Pseudospin mapping of the attractive Hubbard model

1. Premises and conventions

Fermions with two internal states σ = ↑, ↓ occupy a bipartite lattice: every site belongs to sublattice A or B, and the nearest neighbours of a site lie on the other sublattice. Each site has z neighbours. Put ε_i = +1 on A and ε_i = −1 on B, so that ε_i ε_j = −1 for neighbours. Hopping connects nearest neighbours with real amplitude t > 0, and two fermions on one site attract with energy −|U|. The populations are equal, N↑ = N↓, and the filling n is the mean number of fermions per site, 0 < n < 2.

With n_iσ = c†_iσ c_iσ and n_i = n_i↑ + n_i↓, the grand-canonical Hamiltonian contains −|U| n_i↑ n_i↓ − μ n_i on each site. Expanding the product (n_i↑ − ½)(n_i↓ − ½) shows that this equals

−|U|(n_i↑ − ½)(n_i↓ − ½) − (μ + |U|/2) n_i + |U|/4.

Define ν = μ + |U|/2 and drop additive constants. Then

H = −t Σ_⟨ij⟩σ (c†_iσ c_jσ + h.c.) − |U| Σ_i (n_i↑ − ½)(n_i↓ − ½) − ν Σ_i (n_i − 1).   (1)

Each bond ⟨ij⟩ is counted once.

2. The Shiba transformation

Introduce new operators by a particle-hole exchange of the ↓ fermions alone:

d_i↑ = c_i↑,   d_i↓ = ε_i c†_i↓.   (2)

They are canonical fermions. For instance, {d_i↓, d†_j↓} = ε_i ε_j {c†_i↓, c_j↓} = δ_ij because ε_i² = 1, and the remaining anticommutators follow in the same way. Equation (2) therefore rewrites H without altering its spectrum.

Hopping. The ↑ part is unchanged. For neighbours i and j,

c†_i↓ c_j↓ = ε_i ε_j d_i↓ d†_j↓ = −d_i↓ d†_j↓ = d†_j↓ d_i↓.

The first minus sign comes from the sublattice factor and the second from anticommutation. Adding the Hermitian conjugate restores the original form of the hopping term.

Interaction. Let ñ_iσ = d†_iσ d_iσ. Then n_i↓ = d_i↓ d†_i↓ = 1 − ñ_i↓, so n_i↓ − ½ = −(ñ_i↓ − ½), while n_i↑ = ñ_i↑. The interaction changes sign.

Chemical potential. From the same relation,

n_i − 1 = ñ_i↑ − ñ_i↓ = 2S^z_i,   (3)

where S_i is the spin built from the d fermions: S^z_i = (ñ_i↑ − ñ_i↓)/2 and S⁺_i = d†_i↑ d_i↓.

Collecting the three parts,

H = −t Σ_⟨ij⟩σ (d†_iσ d_jσ + h.c.) + |U| Σ_i (ñ_i↑ − ½)(ñ_i↓ − ½) − B Σ_i S^z_i,   B = 2ν.   (4)

This is the repulsive Hubbard model in a field B. Its filling is ⟨ñ_i↑ + ñ_i↓⟩ = 1 + ⟨n_i↑⟩ − ⟨n_i↓⟩ on site average, which is 1 because N↑ = N↓. Its magnetisation per site is, by (3),

m = ⟨S^z⟩ = (n − 1)/2.   (5)

Thus the attractive model at filling n is the repulsive model at half filling with magnetisation (n − 1)/2.

The order parameters transform too. Let b†_i = c†_i↑ c†_i↓ create a local pair. From (2),

S⁺_i = ε_i b†_i.   (6)

A uniform pair amplitude is a staggered spin component in the xy plane. By (3), a checkerboard modulation of the density is a staggered component along z.

3. Strong coupling: from fermions to pseudospins

Now take |U| ≫ t and k_B T ≪ |U|. In (4), a site with one d fermion has interaction energy −|U|/4, and an empty or doubly occupied site has +|U|/4. At half filling the lowest manifold has one d fermion on every site. Let P project onto it, and let K be the hopping term.

One hop out of this manifold makes one empty and one doubly occupied site. It changes the interaction energy by 4 × |U|/4 = |U|. Hence PKP = 0, and every state KP|ψ⟩ lies at the same excitation energy |U|. The field term commutes with K and with P, so it leaves this energy denominator unchanged. Second-order degenerate perturbation theory gives

H_eff = −(1/|U|) P K² P − B Σ_i S^z_i.   (7)

The second hop returns to the manifold if it moves a fermion from the doubly occupied site to the empty one, which are the two ends of the bond used by the first hop. PK²P is therefore a sum over bonds. For the bond ⟨ij⟩ it is

t² P Σ_σσ′ (d†_iσ d_jσ d†_jσ′ d_iσ′ + the same with i and j exchanged) P.   (8)

In the first product, moving d_iσ′ to the left past two fermion operators of site j costs no sign:

d†_iσ d_jσ d†_jσ′ d_iσ′ = d†_iσ d_iσ′ d_jσ d†_jσ′ = d†_iσ d_iσ′ (δ_σσ′ − d†_jσ′ d_jσ).

Summing over σ and σ′ gives ñ_i − X, with ñ_i = ñ_i↑ + ñ_i↓ and X = Σ_σσ′ d†_iσ d_iσ′ d†_jσ′ d_jσ. The terms of X with σ = σ′ are

ñ_i↑ ñ_j↑ + ñ_i↓ ñ_j↓ = ½ ñ_i ñ_j + 2 S^z_i S^z_j.

Those with σ ≠ σ′ are

S⁺_i S⁻_j + S⁻_i S⁺_j = 2(S^x_i S^x_j + S^y_i S^y_j).

Therefore X = ½ ñ_i ñ_j + 2 S_i·S_j. Inside the manifold ñ_i = ñ_j = 1, so the first product contributes ½ − 2 S_i·S_j. The exchanged product contributes the same, and (8) equals t²(1 − 4 S_i·S_j). Inserting this in (7),

H_eff = J Σ_⟨ij⟩ (S_i·S_j − ¼) − B Σ_i S^z_i,   J = 4t²/|U|.   (9)

This is the spin-½ Heisenberg antiferromagnet in a field, to second order in t.

To read it in terms of the original fermions, use (3) and (6). A site with one d fermion is either empty or doubly occupied in the c language. On a bond,

S_i·S_j = ½(S⁺_i S⁻_j + h.c.) + S^z_i S^z_j = −½(b†_i b_j + h.c.) + ¼(n_i − 1)(n_j − 1).

Consequently

H_eff = Σ_⟨ij⟩ { −t_p (b†_i b_j + h.c.) + (J/4)[(n_i − 1)(n_j − 1) − 1] } − ν Σ_i (n_i − 1),   (10)

t_p = J/2 = 2t²/|U|.

Local pairs hop with amplitude t_p. Since n_i = 2 b†_i b_i in this space, the density term equals J(b†_i b_i − ½)(b†_j b_j − ½) up to a constant, so neighbouring pairs repel with energy J = 2t_p. Two pairs cannot share a site. The pair hopping favours a uniform phase, and the repulsion favours a checkerboard.

4. Degeneracy at n = 1

At B = 0 the full Hamiltonian (4) is invariant under global rotations of the spins S_i, for any |U|/t. The hopping is diagonal in σ with equal amplitudes, and the interaction can be written as

(ñ_i↑ − ½)(ñ_i↓ − ½) = ¼ − (2/3) S_i·S_i,

which is checked by inserting S_i·S_i = ¾ for one fermion and 0 otherwise. Rotational invariance makes ⟨S^z_i⟩ vanish in the thermal state of a finite lattice, so B = 0 gives n = 1. At T > 0 the filling of a finite lattice increases strictly with ν, so n = 1 also implies B = 0.

In this state the spin correlations are isotropic. For i ≠ j,

⟨S^z_i S^z_j⟩ = ½⟨S^x_i S^x_j + S^y_i S^y_j⟩ = ¼⟨S⁺_i S⁻_j + S⁻_i S⁺_j⟩.

Translated with (3) and (6), this reads

⟨(n_i − 1)(n_j − 1)⟩ = ε_i ε_j ⟨b†_i b_j + b†_j b_i⟩.   (11)

Checkerboard charge correlations and uniform pair correlations are equal at every distance. A rotation by 90° turns one order into the other, so superconductivity and charge order are degenerate at n = 1.

5. The temperature scale

The partition function of (9) depends on J/k_BT and B/k_BT. Fixing n determines B/k_BT as a function of J/k_BT. If a transition occurs at filling n, its temperature must therefore have the form

k_B T_c = J f(n) = (4t²/|U|) f(n),   (12)

where f depends on the lattice and on n. This is the scaling T_c ∝ t²/|U|.

Mean-field theory supplies an explicit f. Replace the neighbours of spin i by their averages. The spin then sees the field B_i = B ẑ − J Σ_j ⟨S_j⟩ and has an average of length ½ tanh(|B_i|/2k_BT) along B_i. In the uniform state the field is B₀ = B − zJm along z, with m = ½ tanh(B₀/2k_BT). Now add a small staggered component: s on A and −s on B. It changes the field on A by +zJs, and two cases arise.

Transverse s (pairing). A small transverse field tilts the average spin, giving the response m/B₀. The component sustains itself when zJm/B₀ = 1, that is, when B₀ = zJm. With δ = n − 1 = 2m, the equation for m becomes |δ| = tanh(zJ|δ|/4k_BT), so

k_B T_c = (zJ/4) |δ| / artanh|δ|.   (13)

Longitudinal s (charge order). The response is dm/dB₀ = (1 − δ²)/4k_BT, and the condition gives k_B T = (zJ/4)(1 − δ²).

For 0 < |δ| < 1, artanh|δ| is the integral of 1/(1 − x²) from 0 to |δ|, which is smaller than |δ|/(1 − δ²). The pairing temperature is therefore the higher one. As δ → 0 both tend to zJ/4 = zt²/|U|, in agreement with the degeneracy found above. In mean-field theory, doping away from n = 1 selects superconductivity.

6. Two dimensions

The Mermin-Wagner theorem applies to a two-dimensional system with finite-range couplings and a continuous symmetry at T > 0. At n = 1 it forbids a staggered spin moment in (4), hence both long-range pair order and long-range checkerboard order. A planar superfluid can still possess a stiffness without long-range order, so the stiffness must be examined separately.

Take a square lattice of spacing a, z = 4, small |δ|, and classical static spins of length ½. Let N(r) be the unit vector along the staggered spin. If neighbouring staggered directions differ by a small angle θ, the bond energy rises by (J/4)(1 − cos θ) ≈ Jθ²/8. Two bonds per site and an area a² per site give the energy density (ρ₀/2)(∇N)² with ρ₀ = J/4.

The field adds an anisotropy. Write the two sublattice spins as M ± Q, with M perpendicular to Q, Q parallel to N, and M² + Q² = ¼. The energy per site is 2J(M² − Q²) − B·M = 4JM² − B·M − J/2. Its minimum over M is −B²(1 − N_z²)/(16J) − J/2. For N in the plane M = B/(8J), and this must equal |δ|/2 in magnitude, so |B| = 4J|δ|. The N_z-dependent energy per site is then Jδ²N_z². Writing it as the density (ρ₀κ²/2)N_z² defines κ² = 8δ²/a².

With N_z = u and azimuth φ, the energy is

E = (ρ₀/2) ∫ d²r [ (∇u)²/(1 − u²) + (1 − u²)(∇φ)² + κ²u² ].   (14)

Impose a uniform phase gradient on φ. Its energy is multiplied by 1 − ⟨u²⟩. The coupling of the gradient to fluctuations of φ contributes at order T² and is dropped. Equipartition for the quadratic part of (14), with wave numbers up to Λ, gives

⟨u²⟩ = (k_BT/ρ₀) ∫₀^Λ (k dk/2π) / (k² + κ²) = (k_BT/4πρ₀) ln(1 + Λ²/κ²).

The stiffness to first order in T is therefore

ρ = ρ₀ − (k_BT/4π) ln(1 + Λ²/κ²).   (15)

At n = 1, κ = 0. Integrate out wave numbers shell by shell from Λ down to 1/L. Each shell lowers the stiffness by (k_BT/2π) dk/k, independent of the current value of ρ, and rotational symmetry preserves the form of E. Thus

ρ(L) = ρ₀ − (k_BT/2π) ln(ΛL),   (16)

which reaches zero at the finite length L = Λ⁻¹ exp(2πρ₀/k_BT) for every T > 0. In this one-loop flow no superfluid stiffness survives at large distance, so T_c = 0 at n = 1.

For n ≠ 1 the anisotropy cuts off the logarithm. The remaining symmetry is the rotation of φ, and a Berezinskii-Kosterlitz-Thouless transition obeys k_BT_c = (π/2)ρ(T_c). Use (15) as an estimate of ρ there. Choose Λ so that a circle in wave-number space holds one mode of N per two-site cell: πΛ² = (2π)²/(2a²), or Λ² = 2π/a². Then Λ²/κ² = π/(4δ²), and solving the linear equation for T_c gives

k_B T_c = (πJ/8) / [1 + (1/8) ln(1 + π/(4δ²))].   (17)

This has the form (12), and it tends to zero as δ → 0. It rests on classical spins, small |δ| and the first-order stiffness.

|δ| is varied on a logarithmic scale for the square lattice, z = 4, and the curves show k_BT_c/J from (17) together with the two mean-field results of section 5. Towards small |δ| the mean-field temperatures for pairing and charge order merge and level off, while the two-dimensional estimate keeps falling, only logarithmically.

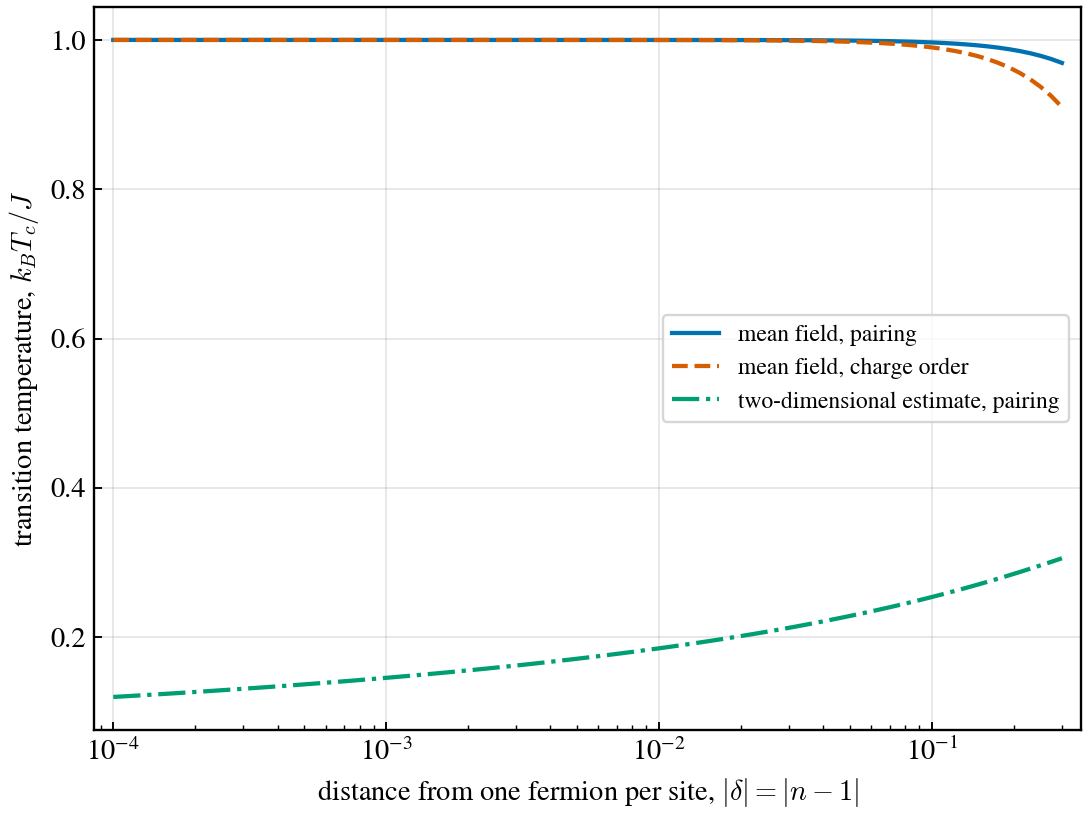

7. Illustration: ⁶Li in a square optical lattice

Consider ⁶Li atoms, of mass 6.015 amu, in equal numbers in two internal states. They are confined to a plane and to the lowest band of the potential V₀[sin²(2πx/λ) + sin²(2πy/λ)] with λ = 1064 nm. The spacing is a = λ/2 = 532 nm. The recoil energy E_R = h²/(2Mλ²), with M the atomic mass and h the Planck constant, corresponds to E_R/h = 2.93 × 10⁴ Hz. The depth is set to V₀ = 7 E_R, the filling to n = 0.8, and the attraction has the assumed strength |U|/h = 15000 Hz.

The potential separates, so t follows from one dimension. In plane waves of wave number q + 4πl/λ with integer l, the Hamiltonian has diagonal elements E_R(qλ/2π + 2l)² and elements −V₀/4 between neighbouring l, up to a constant. A nearest-neighbour band −2t cos(qa) has width 4t. Equating this to the computed difference between the lowest levels at q = 2π/λ and q = 0 gives t/h = 1160 Hz. The ratio |U|/t is 13.0, and |U| is smaller than the gap of 9.79 × 10⁴ Hz (divided by h) to the next level at q = 2π/λ.

The pseudospin parameters are then

exchange: J/h = 4t²/(|U|h) = 357 Hz, or J/k_B = 1.71 × 10⁻⁸ K;
pair hopping: t_p/h = 178 Hz;
magnetisation of the mapped model: (n − 1)/2 = −0.10.

With |δ| = 0.20, the mean-field formula (13) gives T_c = 1.69 × 10⁻⁸ K. The two-dimensional estimate (17) gives the lower value T_c = 4.88 × 10⁻⁹ K. At n = 1, with the same lattice and the same attraction, the two-dimensional result is T_c = 0.